# Polarisation weights of the A, B and C transitions under anisotropic in-plane strain

The polarisation weights of the three band-edge transitions of a wurtzite layer rest on the assumption that the two directions perpendicular to the c axis are equivalent. Unequal strain along these directions removes that equivalence. The equal sharing of strength between the two in-plane polarisations then changes at first order in the strain difference, and the weights along c change at second order. Both corrections are derived below and evaluated for a model of an Al$_{0.7}$Ga$_{0.3}$N ultraviolet emitter layer.

## Model and conventions

The $z$ axis lies along c. Energies are electron energies and increase upwards, and tensile strain is positive. The letters A, B and C label the valence levels from the highest downwards, together with their transitions to the conduction band.

We treat a homogeneous layer at the zone centre, without confinement or electron–hole interaction. The valence states are built from three p-like orbitals $X$, $Y$, $Z$ and the two spin states. The conduction state $S$ is s-like, and the nonzero momentum matrix elements are

$$\langle S|p_x|X\rangle=\langle S|p_y|Y\rangle=P_\perp,\qquad \langle S|p_z|Z\rangle=P_\parallel .$$

Let $w_x$, $w_y$ and $w_z$ be the probabilities of finding a valence state in $X$, $Y$ and $Z$. Summed over the conduction spin, its transition strengths for light polarised along the three axes are proportional to $|P_\perp|^2w_x$, $|P_\perp|^2w_y$ and $|P_\parallel|^2w_z$. These probabilities are the polarisation weights.

We take $x$, $y$ and $z$ to be the principal axes of the strain $\varepsilon$. Strain shifts the orbital levels linearly, and we take it to leave $P_\perp$, $P_\parallel$ and the spin–orbit constants unchanged. By hexagonal symmetry, the shift of $Y$ follows from that of $X$ by exchanging $\varepsilon_{xx}$ and $\varepsilon_{yy}$. The two levels therefore lie at $+\delta$ and $-\delta$ from their mean, with

$$\delta=d\,(\varepsilon_{xx}-\varepsilon_{yy}),$$

where $d$ is a deformation potential. With the zero of energy at the $p_z$-like level $Z$, the valence Hamiltonian is

$$H=\Delta_1L_z^2+\Delta_2L_z\sigma_z+\Delta_3(L_x\sigma_x+L_y\sigma_y)+\delta\,\big(|X\rangle\langle X|-|Y\rangle\langle Y|\big).$$

Here $\mathbf L$ is the orbital angular momentum in units of $\hbar$, and the $\sigma_j$ are Pauli matrices. The crystal-field energy $\Delta_1$ is the height of the mean of $X$ and $Y$ above $Z$. It includes the effects of $\varepsilon_{xx}+\varepsilon_{yy}$ and $\varepsilon_{zz}$, and is held fixed as $\delta$ varies. The spin–orbit constants are $\Delta_2$ and $\Delta_3$, with $\Delta_3\neq0$.

Define $u_\pm=(X\pm iY)/\sqrt2$. In the basis $(u_+\!\uparrow,\ u_-\!\uparrow,\ Z\!\downarrow)$ the Hamiltonian is

$$H=\begin{pmatrix}E_9&\delta&0\\ \delta&\Delta_1-\Delta_2&\sqrt2\,\Delta_3\\ 0&\sqrt2\,\Delta_3&0\end{pmatrix},\qquad E_9=\Delta_1+\Delta_2. \tag{1}$$

The other three states, $(u_-\!\downarrow,\ u_+\!\downarrow,\ -Z\!\uparrow)$, give the same matrix and the same weights, and the two blocks do not couple. One block is therefore enough.

A real normalised eigenvector $(a,b,c)$ has amplitude $(a+b)/\sqrt2$ on $X$ and $i(a-b)/\sqrt2$ on $Y$. Its weights are

$$w_x=\tfrac12(a+b)^2,\qquad w_y=\tfrac12(a-b)^2,\qquad w_z=c^2. \tag{2}$$

We measure the in-plane imbalance by the degree of linear polarisation

$$\rho=\frac{w_x-w_y}{w_x+w_y}=\frac{2ab}{a^2+b^2}. \tag{3}$$

The three eigenvectors form an orthogonal matrix. Hence each of $w_x$, $w_y$ and $w_z$ sums to one over A, B and C, for any $\delta$.

## Where the assumption enters

In-plane equivalence is the statement $\delta=0$. It separates the first basis state, with angular momentum $3/2$ about c, from the other two, with $-1/2$.

The separated state $(1,0,0)$ is $\Gamma_9$, at energy $E_9$. It has $w_z=0$ and $w_x=w_y=1/2$. The remaining two states are the $\Gamma_7$ pair, whose energies are the roots of

$$Q(E)=E^2-(\Delta_1-\Delta_2)E-2\Delta_3^2,$$

namely

$$E_\pm=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\left(\frac{\Delta_1-\Delta_2}{2}\right)^2+2\Delta_3^2}.$$

The third row of (1) gives $Ec=\sqrt2\,\Delta_3b$. With $a=0$, normalisation yields

$$w_z=c_\pm^2=\frac{2\Delta_3^2}{E_\pm^2+2\Delta_3^2},\qquad w_x=w_y=\frac{b_\pm^2}{2}=\frac{1-c_\pm^2}{2}. \tag{4}$$

Because $E_+E_-=-2\Delta_3^2$, we can also write $b_\pm^2=E_\pm/(E_\pm-E_\mp)$. It follows that $b_+^2+b_-^2=1$ and $c_+^2+c_-^2=1$.

The assumption has been used in two ways:

- It makes the product $ab$ vanish in each state. This is what allows the remainder $1-w_z$ to be halved between $x$ and $y$.
- It cuts the link from $\Gamma_9$ to $Z$, which runs through the second basis state. This leaves $\Gamma_9$ without strength along c and gives the whole $p_z$ weight to the $\Gamma_7$ pair.

## Dropping the assumption

Changing the sign of $\delta$ in (1) is equivalent to changing the sign of the amplitude $a$. The energies and $w_z$ are therefore even in $\delta$, while $w_x-w_y$ is odd. This fixes the order at which each correction can first appear.

We keep the labels $\Gamma_9$ and $\Gamma_7$ for the states that evolve from those at $\delta=0$. The expansion parameters are

$$t_\pm=\frac{\delta}{E_\pm-E_9},$$

and the expansion requires $E_\pm\neq E_9$ and $|t_\pm|\ll1$.

### First order: the in-plane weights

The first row of (1) reads $(E-E_9)a=\delta b$. For a $\Gamma_7$ state, this gives $a=t_\pm b_\pm$ to first order. Equations (2) and (3) then give

$$\rho_\pm=\frac{2\delta}{E_\pm-E_9},\qquad w_x=\frac{b_\pm^2}{2}(1+\rho_\pm),\qquad w_y=\frac{b_\pm^2}{2}(1-\rho_\pm). \tag{5}$$

For the $\Gamma_9$ state, we solve the second and third rows for $b$ and $c$ in terms of $a$:

$$b=\frac{\delta\,E}{Q(E)}\,a,\qquad c=\frac{\sqrt2\,\Delta_3\,\delta}{Q(E)}\,a. \tag{6}$$

To first order we may set $a=1$ and $E=E_9$, where $Q(E_9)=2(\Delta_2E_9-\Delta_3^2)$. The result is

$$\rho_9=\frac{\delta}{\Delta_2-\Delta_3^2/E_9},\qquad w_x=\frac{1+\rho_9}{2},\qquad w_y=\frac{1-\rho_9}{2}. \tag{7}$$

When $|\Delta_2E_9|\gg\Delta_3^2$, this tends to $\delta/\Delta_2$. A large crystal-field splitting thus does not protect the equal sharing in $\Gamma_9$: the strain term competes with the spin–orbit energy $\Delta_2$.

### Second order: the weights along c

Squaring the amplitude $c$ in (6) gives the weight that $\Gamma_9$ acquires along c:

$$w_z^{(9)}=\frac{\Delta_3^2\,\delta^2}{2(\Delta_2E_9-\Delta_3^2)^2}. \tag{8}$$

For a $\Gamma_7$ state at its shifted energy $E$, the first and third rows give $a=b\,\delta/(E-E_9)$ and $b=Ec/(\sqrt2\,\Delta_3)$. Normalisation replaces (4) by

$$w_z=\frac{2\Delta_3^2}{2\Delta_3^2+E^2\left[1+\delta^2/(E-E_9)^2\right]}. \tag{9}$$

To expand this we need the energy shift. The characteristic equation of (1) is $(E-E_9)Q(E)=\delta^2E$. Near $E_\pm$ we have $Q\simeq(E-E_\pm)(E_\pm-E_\mp)$, so that

$$\frac{E-E_\pm}{E_\pm}=t_\pm^2\,\frac{E_\pm-E_9}{E_\pm-E_\mp}.$$

The second term in the denominator of (9) therefore changes by a fraction equal to $t_\pm^2$ plus twice this relative shift. A small fractional change $\eta$ in that term changes $w_z$ by $-b_\pm^2c_\pm^2\eta$. Hence

$$\Delta w_z^{(\pm)}=-b_\pm^2c_\pm^2\,t_\pm^2\left[1+2\,\frac{E_\pm-E_9}{E_\pm-E_\mp}\right]. \tag{10}$$

The two changes add up to $-w_z^{(9)}$, as the sum rule over all three states requires. The $p_z$ weights of the $\Gamma_7$ pair now sum to $1-w_z^{(9)}$.

## Size of the correction in the emitter layer

We represent the Al$_{0.7}$Ga$_{0.3}$N layer by assumed round parameters, so all numbers below belong to this model:

- crystal-field energy $\Delta_1$ = −100 meV;
- spin–orbit constants $\Delta_2$ = 6 meV and $\Delta_3$ = 6 meV;
- deformation potential $d$ = −3 eV;
- strain difference $\varepsilon_{xx}-\varepsilon_{yy}$ = −0.05 %, describing a stripe that is more compressed along its length $x$ than across it.

With in-plane equivalence, the levels and weights are as follows.

| Transition | State | Energy (meV) | $w_z$ | $w_x=w_y$ |
|---|---|---|---|---|
| A | $\Gamma_7$, $E_+$ | 0.67 | 0.9937 | 0.00314 |
| B | $\Gamma_9$ | -94.00 | 0 | 1/2 |
| C | $\Gamma_7$, $E_-$ | -106.67 | 0.00629 | 0.497 |

The top state is mainly $p_z$-like and lies 94.7 meV above $\Gamma_9$. The B and C states are mainly in-plane and lie 12.7 meV apart.

The assumed strain difference gives $\delta$ = 1.50 meV, so that $t_+$ = 0.0158 and $t_-$ = −0.118. The next table lists the corrections from (5), (7), (8) and (10). The columns marked "matrix" come from numerical diagonalisation of (1) without expansion.

| Transition | $w_x$, first order | $w_y$, first order | $\rho$, first order (%) | $\rho$, matrix (%) | $\Delta w_z$, second order | $\Delta w_z$, matrix |
|---|---|---|---|---|---|---|
| A | 0.00324 | 0.00304 | 3.17 | 3.17 | −4.33 × 10⁻⁶ | −4.34 × 10⁻⁶ |
| B | 0.618 | 0.383 | 23.5 | 22.9 | 1.12 × 10⁻⁴ | 1.08 × 10⁻⁴ |
| C | 0.379 | 0.614 | −23.7 | −23.0 | −1.08 × 10⁻⁴ | −1.04 × 10⁻⁴ |

The B transition favours light polarised along the stripe, and C favours light polarised across it by nearly the same amount. The imbalance of A is smaller because its distance from $\Gamma_9$ is larger. For B, the change in $w_x$ is 0.117, whereas the weight gained along c is 1.12 × 10⁻⁴.

Equation (7) also sets a strain tolerance. To keep $|\rho|$ of the B transition below 10 %, the model requires $|\varepsilon_{xx}-\varepsilon_{yy}|$ below 0.021 %.

## What remains in the summed emission

Light travelling along c is polarised in the plane, so its intensity involves $w_x$ and $w_y$. If a detector collects all three transitions, the opposite imbalances of B and C partly cancel.

To evaluate the sum, we take nondegenerate holes in equilibrium at temperature $T$. We give the three bands equal densities of states, their zone-centre weights and a common prefactor for emission. The intensities are then

$$I_{x}\propto\sum_np_n\,w_{x}^{(n)},\qquad I_{y}\propto\sum_np_n\,w_{y}^{(n)},\qquad p_n=e^{E_n/k_BT}.$$

The factors $p_n$ have no first-order change, because the energies are even in $\delta$. By (5), each $\Gamma_7$ state has $w_x-w_y=2b_\pm^2t_\pm$. By the sum rule, the $\Gamma_9$ state has minus the sum of these two values. To first order, therefore,

$$\rho_{\rm sum}=\frac{I_x-I_y}{I_x+I_y}=\frac{2\delta\sum_\pm b_\pm^2\,\dfrac{p_\pm-p_9}{E_\pm-E_9}}{p_9+\sum_\pm b_\pm^2\,p_\pm}. \tag{11}$$

Now define $s_\pm=(E_\pm-E_9)/(2k_BT)$, so that $p_\pm-p_9=(p_\pm+p_9)\tanh s_\pm$. Using $b_+^2+b_-^2=1$ in the denominator gives

$$\rho_{\rm sum}=\frac{\delta}{k_BT}\;\frac{\sum_\pm b_\pm^2\,(p_\pm+p_9)\,\dfrac{\tanh s_\pm}{s_\pm}}{\sum_\pm b_\pm^2\,(p_\pm+p_9)}. \tag{12}$$

The second factor is a weighted mean of $\tanh s/s$, which lies between zero and one. The first-order polarisation of the summed emission is thus bounded in magnitude by $|\delta|/k_BT$, whatever the level spacings.

At 300 K the bound is 5.80 %, and (12) gives 5.33 %. The last table extends the comparison to two larger assumed strain differences.

| $\varepsilon_{xx}-\varepsilon_{yy}$ (%) | $t_-$ | $\rho$ of B, first order (%) | $\rho$ of B, matrix (%) | $\rho_{\rm sum}$, first order (%) | $\rho_{\rm sum}$, matrix (%) |
|---|---|---|---|---|---|
| −0.05 | −0.118 | 23.5 | 22.9 | 5.33 | 5.32 |
| −0.1 | −0.237 | 47 | 42.5 | 10.7 | 10.6 |
| −0.3 | −0.710 | 141 | 81.5 | 32.0 | 30.9 |

In the last row $|t_-|$ is no longer small. The first-order value for B exceeds the limit $|\rho|\le1$ that follows from (3), so the weights of the separate transitions must be taken from the matrix (1). In each row the first-order value for the summed emission has a smaller relative error than that for B.

The comparison of the first-order results (7) and (12) with the matrix (1) is plotted over the whole range of strain differences, with $\Delta_1$, $\Delta_2$, $\Delta_3$ and $d$ fixed at their model values and $T$ = 300 K. The matrix curve for B bends away from its first-order line and stays below $\rho=1$, a limit that the line crosses at $\varepsilon_{xx}-\varepsilon_{yy}$ = −0.21 %. The polarisation of the summed emission is much smaller and remains close to its first-order line throughout.

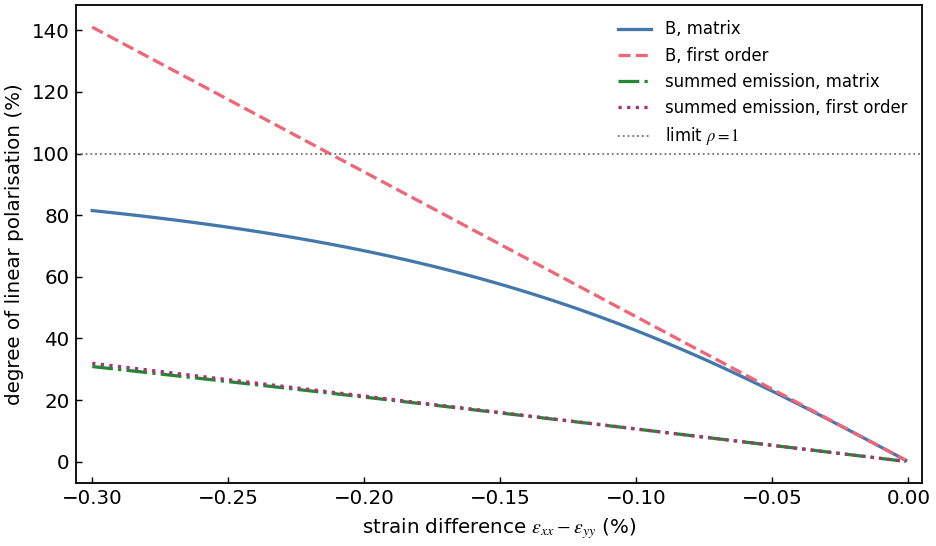

For the model layer at a strain difference of −0.05 %, the $p_z$ weights of the $\Gamma_7$ pair still sum to one within 1.1 × 10⁻⁴. The halving of the remainder changes much more: the in-plane weights of B depart from their mean by 23 %, and the two polarisations of the summed emission along c depart from theirs by 5.3 %.